**Delaunay triangulation and the discrete Dirichlet energy**

Let finitely many nodes be given in the plane, not all on one line. The domain Ω is their convex hull. A triangulation divides Ω into triangles of positive area that meet along whole edges or at vertices; its vertices are all the nodes and no other points. A real value u is given at each node. On each triangulation the values define a continuous function that is linear in every triangle, the interpolant. Its Dirichlet energy is

E = ∫ |∇u|² dA, taken over Ω.

A triangulation is Delaunay if the open disc bounded by the circumcircle of each triangle contains no node. The aim is to prove that, for any nodal values, E is least on a Delaunay triangulation.

**Problem 1. The energy of one triangle**

From one vertex of a triangle of area S, let r₁ and r₂ be the side vectors to the other two vertices, in counterclockwise order. Let v₁ and v₂ be the nodal values there minus the value at the first vertex. Find the energy of the linear interpolant, and express |∇u|² by the slopes along the two sides.

**Solution.** The constant gradient g satisfies g·r₁ = v₁ and g·r₂ = v₂. Let J turn a vector clockwise by a right angle, J(x, y) = (y, −x). Then r₁·Jr₂ = 2S, r₂·Jr₁ = −2S and r·Jr = 0. Both conditions are therefore met by

g = J(v₁r₂ − v₂r₁)/(2S).

Since J preserves length, multiplication of |g|² by S gives

E = |v₁r₂ − v₂r₁|²/(4S).  (1)

Let the sides have lengths l₁, l₂ and enclose the angle θ. The slopes along them are p = v₁/l₁ and q = v₂/l₂. With 2S = l₁l₂ sin θ,

|∇u|² = (p² + q² − 2pq cos θ)/sin²θ.  (2)

Equation (2) holds for the slopes of a linear function along any two unit vectors at the angle θ, because it refers to the directions and not to the side lengths.

**Problem 2. The energy change of an edge flip**

A strictly convex quadrilateral has the vertices K, L, M, N in counterclockwise order. Its diagonals cross at O, at the distances a = OK, b = OL, c = OM and d = ON. The angle between the directions from O to K and from O to L is θ, and Q is the area of the quadrilateral. Compare the energy E(KM) of the interpolant on the triangles KLM and KMN with the energy E(LN) on the triangles KLN and LMN.

**Solution.** At O the two interpolants have the values

s = (c u_K + a u_M)/(a + c) with diagonal KM,
t = (d u_L + b u_N)/(b + d) with diagonal LN.

Take first the diagonal KM. In both triangles the slope along the direction from M to K is α = (u_K − u_M)/(a + c). Along the direction from N to L the slope is β₁ = (u_L − s)/b in KLM and β₂ = (s − u_N)/d in KMN. These triangles occupy the fractions b/(b + d) and d/(b + d) of Q. The mean of β₁ and β₂ with these weights is

β = (u_L − u_N)/(b + d).

The weighted mean of their squares is β² + bd(β₁ − β₂)²/(b + d)². The difference of the slopes is

β₁ − β₂ = u_L/b + u_N/d − s(1/b + 1/d) = (b + d)(t − s)/(bd).

So the mean square is β² + (s − t)²/(bd). Equation (2), averaged over both triangles, yields

E(KM) = (Q/sin²θ) [α² + β² − 2αβ cos θ + (s − t)²/(bd)].

For the other diagonal, the two pairs of opposite vertices exchange roles. The quantities α, β, θ and Q remain, and the last term becomes (s − t)²/(ac). Subtraction gives the flip formula

E(KM) − E(LN) = (Q/sin²θ) (s − t)² [1/(bd) − 1/(ac)].  (3)

The sign is set by geometry alone: if ac > bd, replacing KM by LN cannot raise the energy, whatever the nodal values are. If ac = bd, the flip leaves the energy unchanged.

**Problem 3. The circle test**

Let the triangles KLM and KMN share the edge KM. Call this edge illegal if N lies in the open circumdisc of KLM, and legal otherwise. Show that an illegal edge can be flipped, and that its flip does not raise E.

**Solution.** Let KM be illegal. L and N lie on opposite sides of the line KM, so the segment LN meets this line at a point O. L is on the circle and N is inside it, so every point of the segment except L is in the open disc. The part of the line KM in the open disc is the open chord KM. Hence O lies strictly between K and M, and also strictly between L and N. The quadrilateral KLMN is therefore strictly convex, and LN can replace KM.

Extend LO beyond O to the second point L′ of the circle. The theorem of intersecting chords gives b·OL′ = ac. Since N lies on this extension inside the circle, d < OL′ = ac/b, or

ac > bd.

By (3), the flip from KM to LN changes the energy by a non-positive amount. The steps can be reversed: if the diagonals cross and ac > bd, then N is inside the circle. The inequality is symmetric under exchange of L and N, so the test gives the same answer from either triangle. If N lies on the circle, then ac = bd and the flip is neutral.

**Problem 4. Flips end at a Delaunay triangulation**

Start from any triangulation and flip illegal edges one after another, as long as there are any. Show that the process stops, and that it stops at a Delaunay triangulation.

**Solution.** Give each node x the auxiliary value |x|², and let w be the interpolant of these values. Adding an affine function to the values changes both interpolants of a quadrilateral equally, so for one flip the origin may be moved to O. The auxiliary values are then a², b², c², d², and at O the interpolants take the values

(ca² + ac²)/(a + c) = ac and (db² + bd²)/(b + d) = bd.

The old interpolant minus the new one vanishes on the boundary of the quadrilateral and is linear in each of the four triangles that meet at O. It is a pyramid of height ac − bd. Thus one flip of an illegal edge lowers ∫ w dA by Q(ac − bd)/3 > 0. No triangulation can recur. Finitely many nodes have finitely many triangulations, so the process stops, and at that point every edge is legal.

It remains to pass from single edges to all nodes. Let f be the affine function that equals w in a triangle with circumcentre z and circumradius R. The function |x|² − f(x) has the quadratic part |x|² and vanishes at the three vertices, so

|x|² − f(x) = |x − z|² − R².  (4)

At the far vertex of a neighbouring triangle this is non-negative if the shared edge is legal. So w bends upwards, or not at all, across each edge. Along a segment in Ω that avoids the nodes and contains no part of an edge, the slope of w never decreases. Every segment in Ω is a limit of such segments, so w is convex on Ω by continuity. This step uses the convexity of Ω.

The affine piece f of a convex function satisfies f ≤ w throughout Ω. At every node, w = |x|², and (4) gives |x − z| ≥ R. No node lies in the open circumdisc, so the triangulation is Delaunay. Conversely, every edge of a Delaunay triangulation is legal by definition.

**Problem 5. The minimum**

Prove that, for given nodal values, every Delaunay triangulation has the least energy E among all triangulations of the nodes.

**Solution.** From any triangulation, the flips of Problem 4 lead to some Delaunay triangulation, and by Problem 3 none of them raises E. If there is one Delaunay triangulation, the proof is complete. If there are several, they must be shown to have equal energy.

On a Delaunay triangulation w is convex. Any other convex function with the same nodal values lies on or below its linear interpolant in each triangle, hence on or below w. So w is the largest convex function with the values |x|² at the nodes, and it is the same function for all Delaunay triangulations. Divide Ω into the maximal regions on which w is affine. They are convex polygons, and each Delaunay triangle lies in one of them. By (4), all nodes in one region lie on one circle. Two Delaunay triangulations can therefore differ only in how they divide these polygons with cocircular vertices.

Within such a polygon choose a vertex V. If V is not yet joined to all other vertices, some triangle VXY has an inner edge XY. Its quadrilateral is strictly convex because its vertices lie on a circle. Flipping XY adds an edge at V. Repetition turns every triangulation of the polygon into the one with all diagonals from V. Each of these flips has ac = bd and is neutral by (3). All triangulations of the polygon thus have equal energy, and so do all Delaunay triangulations. Therefore

E(Delaunay) ≤ E(any triangulation)  (5)

for the same nodes and the same nodal values.

**Problem 6. Given temperatures on a copper film cross-section**

A rectangular cross-section of a copper film has width W = 400 nm and thickness H = 200 nm. Its corners are A = (0, 0), B = (W, 0), C = (W, H) and D = (0, H). One inner node P lies at x = 120 nm, y = 80 nm. The given model readings are

T_A = 350 K, T_B = 358 K, T_C = 376 K, T_D = 352 K, T_P = 357 K.

Find all triangulations, identify the Delaunay one and compare the energies.

**Solution.** Write ξ = x_P/W = 0.300 and η = y_P/H = 0.400. Since η > ξ, P lies above the diagonal AC. Since ξ + η < 1, it lies below BD.

An inner edge that does not end at P is a diagonal of the rectangle, and the two diagonals cannot occur together. This leaves three cases:

- fan: ABP, BCP, CDP, DAP;
- diagonal AC: ABC, ACP, CDP, DAP;
- diagonal BD: BCD, BDP, ABP, DAP.

The circle through the four corners is the circumcircle of both ABC and BCD, and P is inside it. Both diagonals are illegal, and flipping either one gives the fan. By Problem 4 the fan is the Delaunay triangulation.

Equation (1) gives the energy of each triangle. In the plane the lengths cancel from the unit, so E is in K²:

| Triangle | E (K²) |
|---|---|
| ABP | 59.30 |
| BCP | 250.81 |
| CDP | 94.47 |
| DAP | 33.23 |
| ABC | 340.00 |
| ACP | 35.30 |
| BCD | 468.00 |
| BDP | 35.77 |

The sums are

E(fan) = 437.81 K²,
E(AC) = 503.00 K²,
E(BD) = 596.30 K².

The fan has the least energy, as (5) requires.

The flip formula gives the same differences. The diagonal AC is crossed by BP at the fraction η/(1 − ξ + η) of its length from A, and at the fraction 1/(1 − ξ + η) of BP from B. The diagonal BD is crossed by CP at the fraction (1 − ξ)/(2 − ξ − η) from B, and at the fraction 1/(2 − ξ − η) of CP from C. In (3), Q/sin²θ equals the product of the squared diagonal lengths divided by 4Q. The results are

| Flip | ac (nm²) | bd (nm²) | s − t (K) | Energy drop (K²) |
|---|---|---|---|---|
| AC to BP | 4.63 × 10⁴ | 7010 | 2.36 | 65.19 |
| BD to CP | 4.97 × 10⁴ | 1.65 × 10⁴ | −6.62 | 158.49 |

No property of copper enters: the comparison depends on the node positions and the temperatures.

Does the fan keep the least energy if the inner node has another temperature? The energies of the three triangulations are plotted against T_P, with the node positions and the four corner temperatures held fixed. The curve of the fan never lies above the others; it touches that of the diagonal AC at T_P = 359.6 K, where s = t and the flip leaves the energy unchanged.

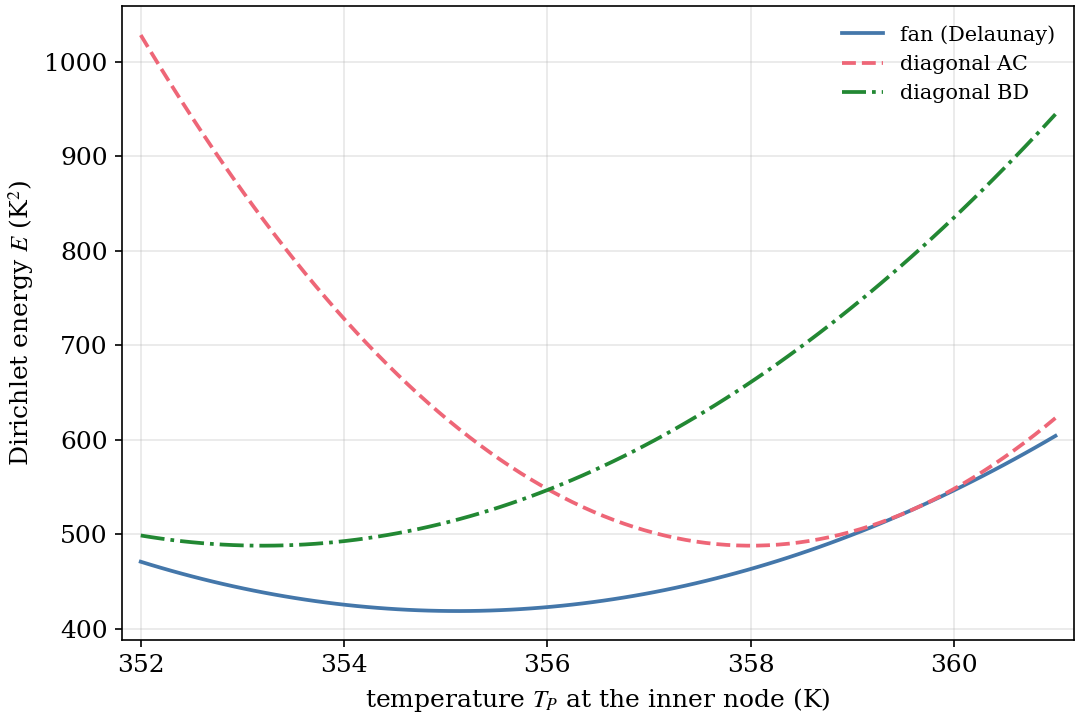

**Problem 7. The discretisation error when the inner temperature is computed**

Now keep the four corner temperatures, but let T_P be unknown. The model film is in a steady state, has no heat source and has a uniform isotropic conductivity. The temperature is prescribed on all four sides and varies linearly along each. The finite-element solution T_h on a triangulation is the interpolant whose free value at P minimises E. Find T_P and the squared gradient error

ε = ∫ |∇(T_h − T)|² dA

for the three triangulations, where T is the solution of the continuous problem.

**Solution.** *Energy and error.* T satisfies Laplace's equation. The difference T_h − T vanishes on the boundary, so Green's identity makes ∫ ∇T·∇(T_h − T) dA zero. Hence

ε = E(T_h) − E(T).  (6)

By (5) the Delaunay energy is no larger for each choice of T_P, so its minimum over T_P is no larger either. With (6), the Delaunay triangulation has the least error ε.

*The continuous solution.* In the scaled coordinates X = x/W and Y = y/H, the bilinear function

T = (1 − X)(1 − Y)T_A + X(1 − Y)T_B + XY T_C + (1 − X)Y T_D

is harmonic and linear along each side. It is therefore the solution.

*The fan.* Let T_S be the prescribed temperature on AB directly below P, and T_N that on CD directly above it. In ABP, the slope normal to AB is (T_P − T_S)/(ηH), and the area is WηH/2. The derivative of the energy of ABP with respect to T_P, divided by two, is W(T_P − T_S)/(2ηH). The triangle CDP gives the same form with T_N and 1 − η. With ρ = W/H, the two add up to

(ρ/2)[(T_P − T_S)/η + (T_P − T_N)/(1 − η)] = ρ[T_P − T(P)]/[2η(1 − η)],

because T is linear along the vertical line through P, so that T(P) = (1 − η)T_S + ηT_N. The triangles DAP and BCP contribute [T_P − T(P)]/[2ρξ(1 − ξ)] in the same way. Both coefficients are positive, so the minimum is at T_P = T(P). The fan reproduces the continuous solution at the node.

*The diagonals.* With the diagonal AC, P lies inside the triangle ACD, on whose sides the interpolant is linear. The affine function through the values at A, C and D is harmonic and has these boundary values, so it has the least energy. It fixes T_P. With BD, the affine function through A, B and D does so. The computed temperatures are

fan: 355.12 K; diagonal AC: 358.00 K; diagonal BD: 353.20 K.

*The errors.* All three triangulations reproduce affine functions. Subtract from T the affine function that equals it at A, B and D. What remains is mXY, with

m = T_A − T_B + T_C − T_D = 16 K,

and the error is unchanged. The energy of mXY is m²(ρ + 1/ρ)/3.

On the fan, the values are m at C, mξη at P and zero elsewhere. The triangle energies are

ABP: m²ρξ²η/2,
DAP: m²ξη²/(2ρ),
BCP: m²(1 − ξ)(ρ + η²/ρ)/2,
CDP: m²(1 − η)(1/ρ + ρξ²)/2.

Their sum is m²[ρ(1 − ξ + ξ²) + (1 − η + η²)/ρ]/2. By (6),

ε(fan) = m² {ρ[1/6 − ξ(1 − ξ)/2] + [1/6 − η(1 − η)/2]/ρ}.  (7)

With either diagonal, the minimising function is linear in each half of the rectangle, and its energy is m²(ρ + 1/ρ)/2. Hence

ε(AC) = ε(BD) = m²(ρ + 1/ρ)/6.  (8)

For the film, ε(fan) = 37.5 K² and ε(AC) = ε(BD) = 107 K². Their ratio is 0.352.

The position of P does not appear in (8). With a diagonal of the rectangle as an edge, the inner node leaves the error as it was without that node. With the Delaunay edges, the same node lowers it by m²[ρξ(1 − ξ) + η(1 − η)/ρ]/2, which is positive for every inner position of P if m is not zero.